# Strong-collision line shape for an arbitrary static distribution

## Statement

A spin precesses at an angular frequency $\omega(t)$, measured in a rotating frame. The premises are:

1. The frequency is constant between jumps. The jumps are instantaneous and form a Poisson process of rate $v>0$.
2. At $t=0$ and after each jump the frequency is drawn from one normalized static distribution $p(\omega')$, independently of earlier frequencies and of the jump times. This distribution may contain discrete weights, but it is not concentrated at a single frequency. A draw that returns the old frequency counts as a jump.
3. All spins start with the same phase, the phase is continuous across a jump, and no other interaction dephases or relaxes the spins.

The free induction signal, its Laplace transform and the absorption line are defined by

$$G(t)=\Big\langle e^{\,i\int_0^t\omega(t')\,dt'}\Big\rangle,\qquad \tilde G(s)=\int_0^\infty G(t)\,e^{-st}\,dt,\qquad I(\omega)=\frac1\pi\,\mathrm{Re}\,\tilde G(i\omega), \tag{1}$$

where the brackets average over histories and $s=i\omega$ is approached from $\mathrm{Re}\,s>0$. Half widths and full widths are taken at half height.

**Line shape.** Under premises 1 to 3, for any jump rate,

$$I(\omega)=\frac1\pi\,\mathrm{Re}\,\frac{F}{1-vF},\qquad F=\int\frac{p(\omega')\,d\omega'}{v+i(\omega-\omega')}. \tag{2}$$

**Fast jumps.** If $p$ is confined to a bounded interval and has variance $M_2$, the line tends for large $v$ to a Lorentzian of half width $M_2/v$ at the mean frequency.

**Slow jumps.** For small $v$, a discrete frequency of weight $p_k$ gives a Lorentzian of area $p_k$ and half width $v(1-p_k)$. For a continuous distribution $\tilde G/F$ tends to 1, and $\mathrm{Re}\,F/\pi$ is the static pattern broadened by a Lorentzian of half width $v$.

Problems 1 to 6 prove and illustrate these statements. Problems 7 to 9 apply them to a shielding powder pattern and to a model of solid C₆₀.

## Problem 1. The renewal series

*Sort the histories by their number of jumps and prove Eq. (2).*

**Solution.** Without jumps the signal would be

$$g(t)=\int p(\omega')\,e^{i\omega't}\,d\omega'.$$

The probability density for $n$ jumps at given ordered times in $(0,t)$, with no others in that interval, is $v^ne^{-vt}$. These times cut the interval into pieces $\tau_0,\dots,\tau_n$ whose sum is $t$. By premises 1 and 3 the phase factor is the product of the factors $e^{i\omega_j\tau_j}$. By premise 2 the frequencies $\omega_j$ are independent, so the average of this product is $g(\tau_0)\cdots g(\tau_n)$.

The factor $e^{-vt}$ splits over the pieces in the same way. With $f(t)=e^{-vt}g(t)$, integration over the jump times gives the contribution of all histories with $n$ jumps as a convolution of $n+1$ factors:

$$G_n=v^n\,f*f*\cdots*f.$$

The modulus of $G_n(t)$ is at most the Poisson probability of $n$ jumps. The sum $G=\sum_nG_n$ may therefore be transformed term by term for $\mathrm{Re}\,s>0$. The convolution theorem gives

$$\tilde G(s)=\sum_{n=0}^\infty v^n\tilde f^{\,n+1}=\frac{\tilde f}{1-v\tilde f},\qquad \tilde f(s)=\int\frac{p(\omega')\,d\omega'}{s+v-i\omega'}. \tag{3}$$

For $\mathrm{Re}\,s\ge0$ we have $|s+v-i\omega'|\ge v$, and equality requires $s=i\omega'$. Since $p$ is not concentrated at one frequency, $|v\tilde f|<1$. The geometric series thus converges on the imaginary axis too, and its sum is continuous there. Setting $s=i\omega$ turns $\tilde f$ into $F$ and proves Eq. (2).

## Problem 2. Positivity and area

*Show that the line (2) is nowhere negative and has unit area.*

**Solution.** Write $x=\omega-\omega'$, and let $\langle\cdot\rangle_p$ denote an average over $p(\omega')$. Then $vF=a-ib$, with

$$a=\Big\langle\frac{v^2}{v^2+x^2}\Big\rangle_p,\qquad b=\Big\langle\frac{vx}{v^2+x^2}\Big\rangle_p.$$

Multiplying the numerator and denominator of Eq. (2) by $1-a-ib$ gives the real form

$$I(\omega)=\frac{1}{\pi v}\,\frac{a(1-a)-b^2}{(1-a)^2+b^2}. \tag{4}$$

Now $1-a=\langle x^2/(v^2+x^2)\rangle_p$. The Cauchy–Schwarz inequality, applied to the functions $v/\sqrt{v^2+x^2}$ and $x/\sqrt{v^2+x^2}$, gives $b^2\le a(1-a)$. Hence $I\ge0$.

Extend the signal to negative times by $G(-t)=G(t)^*$. Equation (1) then makes $I$ the Fourier transform of $G$, with the inverse

$$G(t)=\int I(\omega)\,e^{i\omega t}\,d\omega. \tag{5}$$

At $t=0$ this reads $\int I\,d\omega=G(0)=1$.

## Problem 3. Second moment and wings

*Let $p$ vanish for $|\omega'|>W$, put the origin of frequency at its mean, and write $M_n=\langle\omega'^n\rangle_p$. Show that the second moment of $I$ equals $M_2$ at every jump rate, and that the far wings are*

$$I(\omega)\simeq\frac{vM_2}{\pi\omega^4}\qquad(|\omega|\to\infty). \tag{6}$$

**Solution.** Put $z=s+v$. For $|z|>W$ the integrand of $\tilde f$ can be expanded in powers of $i\omega'/z$. Since $M_1=0$,

$$\tilde f=\frac1z\Big(1-\frac{M_2}{z^2}-\frac{iM_3}{z^3}+\cdots\Big).$$

Define $K(z)=1/\tilde f-z$. Equation (3) states that $1/\tilde G=1/\tilde f-v$, so

$$\tilde G(s)=\frac{1}{s+K(s+v)},\qquad K(z)=\frac{M_2}{z}+\frac{iM_3}{z^2}+O(z^{-3}). \tag{7}$$

For large $s$ this gives $\tilde G=1/s-M_2/s^3+O(s^{-4})$. Inverting term by term, $G(t)=1-M_2t^2/2+O(t^3)$ for small positive $t$. By Eq. (5) the first moment of $I$ is then zero and the second is $-G''(0)=M_2$, whatever the value of $v$.

On the imaginary axis, Eq. (7) gives

$$I=\frac1\pi\,\frac{\mathrm{Re}\,K}{|i\omega+K|^2},\qquad K=K(v+i\omega).$$

At fixed $v$ and large $|\omega|$, $\mathrm{Re}\,K=vM_2/\omega^2+O(|\omega|^{-3})$, while the denominator $|i\omega+K|^2$ approaches $\omega^2$. Their ratio gives Eq. (6).

## Problem 4. Fast jumps

*Under the conditions of Problem 3, show that for $v\gg W$ the centre of the line is*

$$I(\omega)\simeq\frac1\pi\,\frac{\Gamma}{\Gamma^2+(\omega-\omega_c)^2},\qquad \Gamma=\frac{M_2}{v},\qquad \omega_c=-\frac{M_3}{v^2}. \tag{8}$$

*Relate $\Gamma$ to the correlation function of the frequency.*

**Solution.** Put $\omega=\Gamma y$ and let $v$ grow while $y$ stays bounded. The first term of $K$ is

$$\frac{M_2}{v+i\Gamma y}=\frac{M_2}{v}+O(v^{-3}),$$

and the second is $iM_3/v^2+O(v^{-4})$. Equation (7) becomes

$$\frac{1}{\tilde G(i\omega)}=\frac{M_2}{v}+i\Big(\omega+\frac{M_3}{v^2}\Big)+O(v^{-3}).$$

The real part of the reciprocal gives Eq. (8). The ratio $\omega_c/\Gamma=-M_3/(vM_2)$ tends to zero, so the line settles on the mean frequency faster than it narrows. The Lorentzian was derived for offsets of order $\Gamma$; the far wings follow Eq. (6), which keeps the second moment finite.

With probability $e^{-vt}$ there is no jump during a time $t$, and then $\omega(t)=\omega(0)$. Otherwise the two frequencies are independent and have zero mean. Therefore

$$\langle\omega(0)\,\omega(t)\rangle=M_2e^{-vt}.$$

The correlation time is $1/v$, and $\Gamma$ is the integral of this function over positive times.

## Problem 5. Slow jumps

*Let $\omega_k$ be any frequency, and let $p_k<1$ be the discrete weight that $p$ carries there, with $p_k=0$ if it carries none. Find the line near $\omega_k$ as $v\to0$.*

**Solution.** Put $\omega=\omega_k+vy$ at fixed $y$, so that

$$vF=\Big\langle\frac{v}{v+i(\omega_k-\omega'+vy)}\Big\rangle_p.$$

The averaged quantity has modulus at most 1. It equals $1/(1+iy)$ at $\omega'=\omega_k$ and tends to zero at every other $\omega'$. By dominated convergence,

$$vF\to\frac{p_k}{1+iy}.$$

*Discrete weight.* If $p_k>0$, then $v\tilde G=vF/(1-vF)$ tends to $p_k/(1-p_k+iy)$. In the original variable,

$$I(\omega)\simeq\frac{p_k}{\pi}\,\frac{v(1-p_k)}{v^2(1-p_k)^2+(\omega-\omega_k)^2}. \tag{9}$$

The area is $p_k$ and the half width is $v(1-p_k)$. This half width is the rate of those jumps that change the frequency, because a fraction $p_k$ of all draws returns $\omega_k$.

*No discrete weight.* If $p_k=0$, then $vF\to0$ and $\tilde G/F\to1$. The term without jumps leads the renewal series, and its absorption is

$$\frac1\pi\,\mathrm{Re}\,F=\int p(\omega')\,\frac{v/\pi}{v^2+(\omega-\omega')^2}\,d\omega'. \tag{10}$$

This is the static distribution convolved with a Lorentzian of half width $v$. The rest of the series is bounded by

$$|\pi I-\mathrm{Re}\,F|\le|F|\,\frac{|vF|}{1-|vF|}.$$

Equation (10) therefore gives the leading behaviour of $I$ wherever $vF\to0$ while $\mathrm{Re}\,F$ remains a finite fraction of $|F|$. It does not give the far wings: for a bounded distribution it falls as $v/(\pi\omega^2)$, whereas the full line falls as $\omega^{-4}$ by Eq. (6).

## Problem 6. Two frequencies

*Let $p$ have weight $1/2$ at each of the frequencies $\pm\delta$. Show that*

$$I(\omega)=\frac1\pi\,\frac{v\delta^2}{(\delta^2-\omega^2)^2+v^2\omega^2}, \tag{11}$$

*find the rate at which the two peaks merge, and recover both limits.*

**Solution.** Here $\tilde f=z/(z^2+\delta^2)$, so $K=\delta^2/z$. Equation (7) gives

$$\tilde G(i\omega)=\frac{v+i\omega}{\delta^2-\omega^2+iv\omega},$$

whose real part, divided by $\pi$, is Eq. (11). The derivative of the denominator in Eq. (11) is $4\omega(\omega^2-\delta^2+v^2/2)$. For $v<\sqrt2\,\delta$ there are two peaks, at $\omega=\pm\sqrt{\delta^2-v^2/2}$, and they merge at $v=\sqrt2\,\delta$.

For $v\ll\delta$ and $\omega$ near $\delta$, the denominator approaches $\delta^2[4(\omega-\delta)^2+v^2]$. The peak has area $1/2$ and half width $v/2$, in agreement with Eq. (9). For $v\gg\delta$ and $|\omega|\ll\delta$, the denominator approaches $\delta^4+v^2\omega^2$. The half width is $\delta^2/v$, in agreement with Eq. (8) for $M_2=\delta^2$.

## Problem 7. An axial shielding tensor under random reorientation

*A nucleus in a rigid molecule has an axial shielding tensor with principal values $\sigma_\parallel,\sigma_\perp,\sigma_\perp$ and mean $\sigma_{\rm iso}$. Keep the secular part of the shielding interaction. Each jump gives the molecule an orientation drawn uniformly from all rotations. Find $p$, its moments $M_2$ and $M_3$, and the line shape in closed form.*

**Solution.** Let $\omega_L>0$ be the magnitude of the Larmor frequency of the unshielded nucleus, and count faster precession as a positive offset. The offset from the isotropic frequency is $-\omega_L(\sigma_{zz}-\sigma_{\rm iso})$, with $\sigma_{zz}$ the shielding along the field. If the tensor axis makes an angle $\theta$ with the field and $u=|\cos\theta|$, then $\sigma_{zz}=\sigma_\perp+(\sigma_\parallel-\sigma_\perp)u^2$. Hence

$$\omega'=\frac\Delta2\,(1-3u^2),\qquad \Delta=\omega_L(\sigma_\parallel-\sigma_{\rm iso}). \tag{12}$$

We take $\Delta>0$; the opposite sign mirrors the spectrum about $\omega=0$.

After a jump the axis is uniform on the sphere and independent of its earlier direction. Thus $u$ is uniform on $[0,1]$, as it is initially in a powder, and premise 2 holds. The static pattern is

$$p(\omega')=\Big|\frac{du}{d\omega'}\Big|=\frac{1}{\sqrt{3\Delta(\Delta-2\omega')}},\qquad -\Delta<\omega'<\frac\Delta2. \tag{13}$$

It has a step at $-\Delta$ and a divergent edge at $\Delta/2$. Integrating powers of Eq. (12) over $u$ gives

$$M_1=0,\qquad M_2=\frac{\Delta^2}{5},\qquad M_3=-\frac{2\Delta^3}{35}. \tag{14}$$

To find $F$, write its denominator as

$$v+i(\omega-\omega')=\frac{3i\Delta}{2}\,(u^2-u_0^2),\qquad u_0^2=X+iY,$$

with $X=(\Delta-2\omega)/(3\Delta)$ and $Y=2v/(3\Delta)$. Choose the root $u_0=\alpha+i\beta$ in the first quadrant:

$$\alpha=\sqrt{\frac{\sqrt{X^2+Y^2}+X}{2}},\qquad \beta=\sqrt{\frac{\sqrt{X^2+Y^2}-X}{2}}.$$

Split $1/(u^2-u_0^2)$ into partial fractions and replace $u$ by $-u$ in the second fraction. This gives

$$F=\frac{1}{3i\Delta u_0}\int_{-1}^{1}\frac{du}{u-u_0}=\frac{\Theta+iL}{3\Delta u_0}. \tag{15}$$

The last step uses $1/(u-u_0)=(u-\alpha+i\beta)/[(u-\alpha)^2+\beta^2]$, whose integral is $-L+i\Theta$ with

$$\Theta=\arctan\frac{1-\alpha}{\beta}+\arctan\frac{1+\alpha}{\beta},\qquad L=\frac12\ln\frac{(1+\alpha)^2+\beta^2}{(1-\alpha)^2+\beta^2}.$$

Both arctangents take their principal values. Inserting Eq. (15) in Eq. (2) gives $\tilde G=(\Theta+iL)/(D_1+iD_2)$, and so

$$I(\omega)=\frac1\pi\,\frac{\Theta D_1+LD_2}{D_1^2+D_2^2},\qquad D_1=3\Delta\alpha-v\Theta,\qquad D_2=3\Delta\beta-vL. \tag{16}$$

The product $\Delta\,I$ is a function of the two ratios $\omega/\Delta$ and $v/\Delta$. As $v\to0$ at a fixed frequency inside the pattern, $\beta\to0$, $\alpha\to\sqrt X$ and $\Theta\to\pi$. Then $I\to1/(3\Delta\sqrt X)$, which is Eq. (13).

## Problem 8. Rounding of the edge

*Show that for $v\ll\Delta$ the divergent edge of Eq. (13) becomes a peak whose position and height are*

$$\omega_{\max}\simeq\frac\Delta2-\frac{v}{\sqrt3},\qquad I_{\max}\simeq\frac{3^{1/4}}{4\sqrt{\Delta v}}. \tag{17}$$

**Solution.** Put $\omega=\Delta/2+vy$. Then $u_0^2=(2v/3\Delta)(i-y)$, which tends to zero with $v$ at fixed $y$. Consequently $\Theta\to\pi$, $L\to0$ and $F\simeq\pi/(3\Delta u_0)$. The product $vF$ is of order $\sqrt{v/\Delta}$, and the phase of $F$ tends to a constant with $\mathrm{Re}\,F>0$. Equation (10) therefore applies: the edge is broadened by a Lorentzian of half width $v$. Taking the real part of $F$,

$$I\simeq\frac{\alpha}{3\Delta|u_0|^2}=\frac{1}{\sqrt{12\Delta v}}\,\sqrt{\frac{\sqrt{1+y^2}-y}{1+y^2}}. \tag{18}$$

With $y=-\tan\varphi$ and $|\varphi|<\pi/2$, the quantity under the last large root is $\cos\varphi\,(1+\sin\varphi)$. Its derivative is $(1-2\sin\varphi)(1+\sin\varphi)$, which vanishes at $\sin\varphi=1/2$. There $y=-1/\sqrt3$ and the quantity equals $3\sqrt3/4$, which proves Eq. (17). The half-height points of Eq. (18) lie at fixed values of $y$, so the width of this peak is proportional to $v$.

## Problem 9. The ¹³C line of solid C₆₀

*Model solid C₆₀ as a powder of rigid molecules that make the uniformly random large-angle jumps of Problem 7. Treat each ¹³C nucleus as an isolated spin, and give all of them the same axial tensor with an assumed anisotropy $\sigma_\parallel-\sigma_{\rm iso}$ of 100 ppm. The Larmor frequency $\omega_L/2\pi$ is 100 MHz. All results below belong to this model.*

*(a) Locate the static pattern. (b) Follow the peak position and the full width as the jump rate rises. (c) Find the jump rate for a made-up reading of a single line, close to the isotropic frequency, with a full width of 100 Hz.*

**Solution.** The nuclei of one molecule jump together. The signal is a sum of one-spin signals, however, so its average depends on the statistics of one spin, and Eq. (16) applies. Positions and widths are quoted as ordinary frequencies, $\omega/2\pi$.

**(a)** Equation (12) gives $\Delta$ = 6.28 × 10⁴ s⁻¹. The static pattern runs from the step at −10 kHz to the edge at 5 kHz. By Eq. (14), $M_2$ = 7.90 × 10⁸ s⁻², which corresponds to a root-mean-square width of 4.47 kHz.

**(b)** The peak is found by maximizing Eq. (16), and the full width from the points on either side where $I$ has half its peak value. The last column is the fast-jump prediction of Eq. (8) for the full width, $2\Gamma/2\pi=M_2/(\pi v)$.

| $v$ (s⁻¹) | $v/\Delta$ | Peak position (kHz) | Full width (kHz) | $M_2/(\pi v)$ (kHz) |
|---|---|---|---|---|
| 10³ | 0.0159 | 4.89 | 0.971 | 251 |
| 10⁴ | 0.159 | 3.66 | 5.90 | 25.1 |
| 3 × 10⁴ | 0.477 | 1.59 | 6.04 | 8.38 |
| 10⁵ | 1.59 | 0.216 | 2.47 | 2.51 |
| 10⁶ | 15.9 | 0.00225 | 0.251 | 0.251 |

In the first row the peak is the rounded edge. Equation (17) places it at 4.91 kHz, within 1 % of the tabulated position. The height from Eq. (16) is 1.11 times the limiting height of Eq. (17).

From row to row the peak moves toward the isotropic frequency. The full width first rises, as the edge is rounded, and then falls, as the whole pattern is averaged. In the last row it agrees with $M_2/(\pi v)$ within 1 %. The remaining shift given by Eq. (8), $\omega_c=2\Delta^3/(35v^2)$, corresponds there to 2.26 Hz. By Problem 3 the root-mean-square width is 4.47 kHz in every row.

How does the powder pattern turn into a single line? The figure shows Eq. (16) at fixed $\Delta$ = 6.28 × 10⁴ s⁻¹ for four jump rates from 5000 s⁻¹ to 6 × 10⁴ s⁻¹, between the slow and fast limits, with the step and the edge of the static pattern marked. As $v$ rises, the shoulder that reaches to the step fades, and the peak leaves the edge and becomes a more symmetric line near the isotropic frequency.

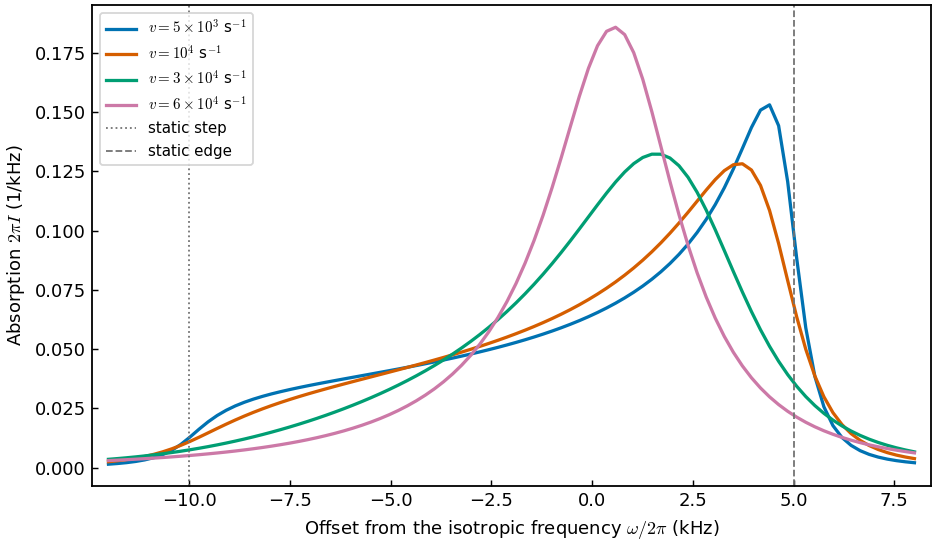

**(c)** A narrow peak can arise in either limit, but by Eq. (17) slow jumps would put it near the edge. A line close to the isotropic frequency selects the fast limit. With $w$ the full width in hertz, Eqs. (8) and (14) give

$$v=\frac{M_2}{\pi w}=\frac{\omega_L^2(\sigma_\parallel-\sigma_{\rm iso})^2}{5\pi w}.$$

The jump rate of the model is 2.51 × 10⁶ s⁻¹, and its correlation time $1/v$ is 398 ns. At this rate $v/\Delta$ = 40, and the full line shape (16) returns the given width within 1 %.